# Choosing a damped Newton step for a pn diode

For $F(u)=0$ with Jacobian $J$, the Newton direction is $s=-J(u)^{-1}F(u)$, and a damped step moves to $u+ts$ with $0\le t\le1$. Use a vector norm and its induced matrix norm. Assume $F(u)\ne0$, $\|J(u)^{-1}\|\le b$, and that $J$ has Lipschitz constant $K>0$ on the segment from $u$ to $u+s$.

## The guarantee

Integrating $J$ along the step and using $J(u)s=-F(u)$ gives

$$F(u+ts)=(1-t)F(u)+\int_0^t[J(u+\tau s)-J(u)]\,s\,d\tau .$$

The integrand has norm at most $K\tau\|s\|^2$, and $\|s\|\le b\|F(u)\|$. Hence

$$\frac{\|F(u+ts)\|}{\|F(u)\|}\le\varphi(t)=1-t+\frac w2t^2,\qquad w=Kb^2\|F(u)\|.$$

Since $\varphi'(t)=wt-1$, the bound is smallest at $t=\min(1,1/w)$. For $w>1$ the residual is multiplied by at most $1-1/(2w)$; for $w\le1$, by at most $w/2$.

## One node that attains the bound

Take a p contact held at zero potential and one n-side node at distance $h$. The node's box has width $h$, and no field crosses its far face. The model omits electrons. Starting from a flat potential, the node holds the contact's hole density $N_A$.

Let $x=q\psi/(k_BT)$, $r=N_D/N_A$ and $g=\varepsilon k_BT/(q^2N_Ah^2)$, where $\psi$ is the node potential, $N_D$ its donor density, $\varepsilon$ the permittivity and $q$ the elementary charge. Poisson's equation, divided by $qN_A$, becomes

$$F(x)=gx-P(x)-r=0,$$

where $P$ is the hole density divided by $N_A$. Replace the Boltzmann law $e^{-x}$ by its quadratic expansion, $P(x)=1-x+x^2/2$. At $x=0$:

- $F=-(1+r)$ and $J=1+g$, so $b=1/(1+g)$.
- $F''=-1$, so $K=1$.
- $s=(1+r)/(1+g)$ and $w=(1+r)/(1+g)^2$.

Substituting $x=ts$ gives

$$F(ts)=-(1+r)\left(1-t+\frac w2t^2\right).$$

The residual ratio equals $\varphi(t)$ for every $t$ in $[0,1]$. Since positive $r$ and $g$ can produce any $w>0$, no smaller guaranteed factor follows from $w$ alone.

## Numbers

Let $T=$ 300 K, $N_A=$ 10¹⁷ cm⁻³, $N_D=$ 10¹⁸ cm⁻³ and $h=$ 20 nm. Silicon's relative permittivity is 11.7 (compiled value, Ioffe Institute). Then $g=$ 0.418, $w=$ 5.47 and $t=1/w=$ 0.183. The full step is 201 mV; the damped step is 36.7 mV.

| Residual ratio | Damped step, $t=1/w$ | Full step, $t=1$ |
|---|---:|---:|
| General bound | 0.909 | 2.74 |
| Quadratic hole law | 0.909 | 2.74 |
| Boltzmann hole law | 0.877 | 0.614 |

With the quadratic law, the full step increases the residual and the damped step reduces it by the guaranteed factor.

The Boltzmann law has the same $F(0)$ and $J(0)$, and $|F''|=e^{-x}\le1$ for $x\ge0$, so the same $K$ and $b$ apply. Its ratios lie below the bound because

$$1-x+\frac{x^2}{2}-e^{-x}=\int_0^x\frac{(x-y)^2}{2}e^{-y}\,dy>0\qquad(x>0),$$

while $F$ remains negative at both tabulated steps. Here the full step gives the smaller residual: $t=1/w$ minimises the guaranteed bound, which need not minimise the actual residual.

The Boltzmann residual falls all the way to the full step, whereas the bound turns upward at $t=1/w$ and climbs back through 1 at $t=2/w=$ 0.366. Both curves show the residual ratio against the step fraction $t$ for the node above, with $g=$ 0.418 and $r=$ 10 held fixed; the quadratic hole law lies on the bound.

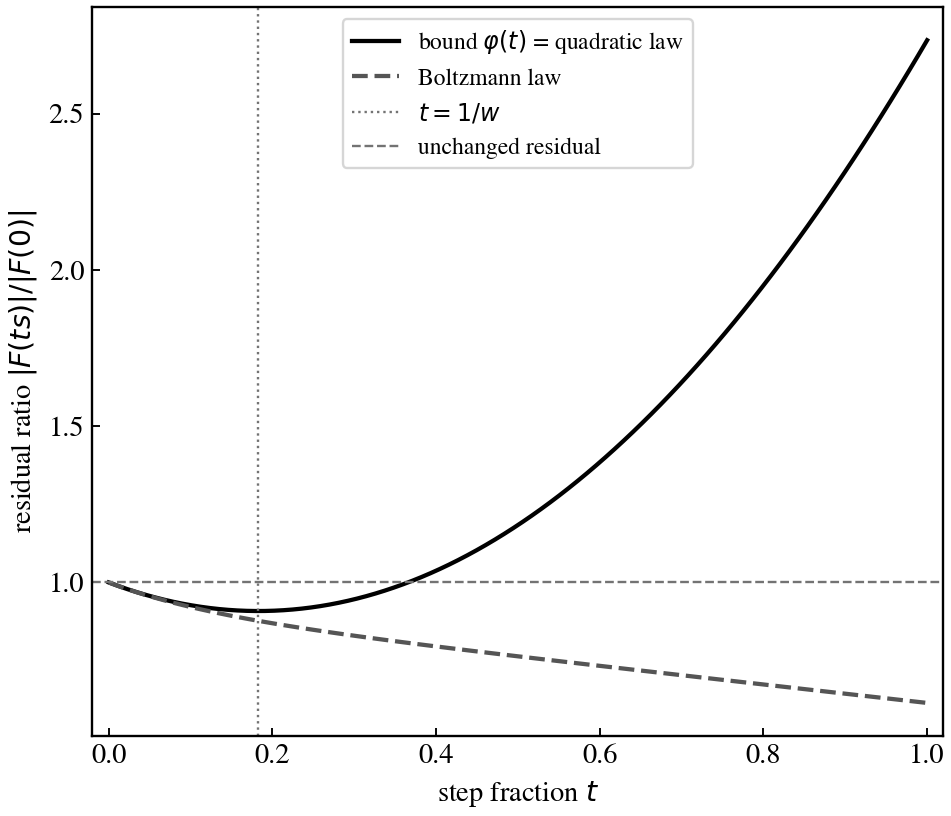

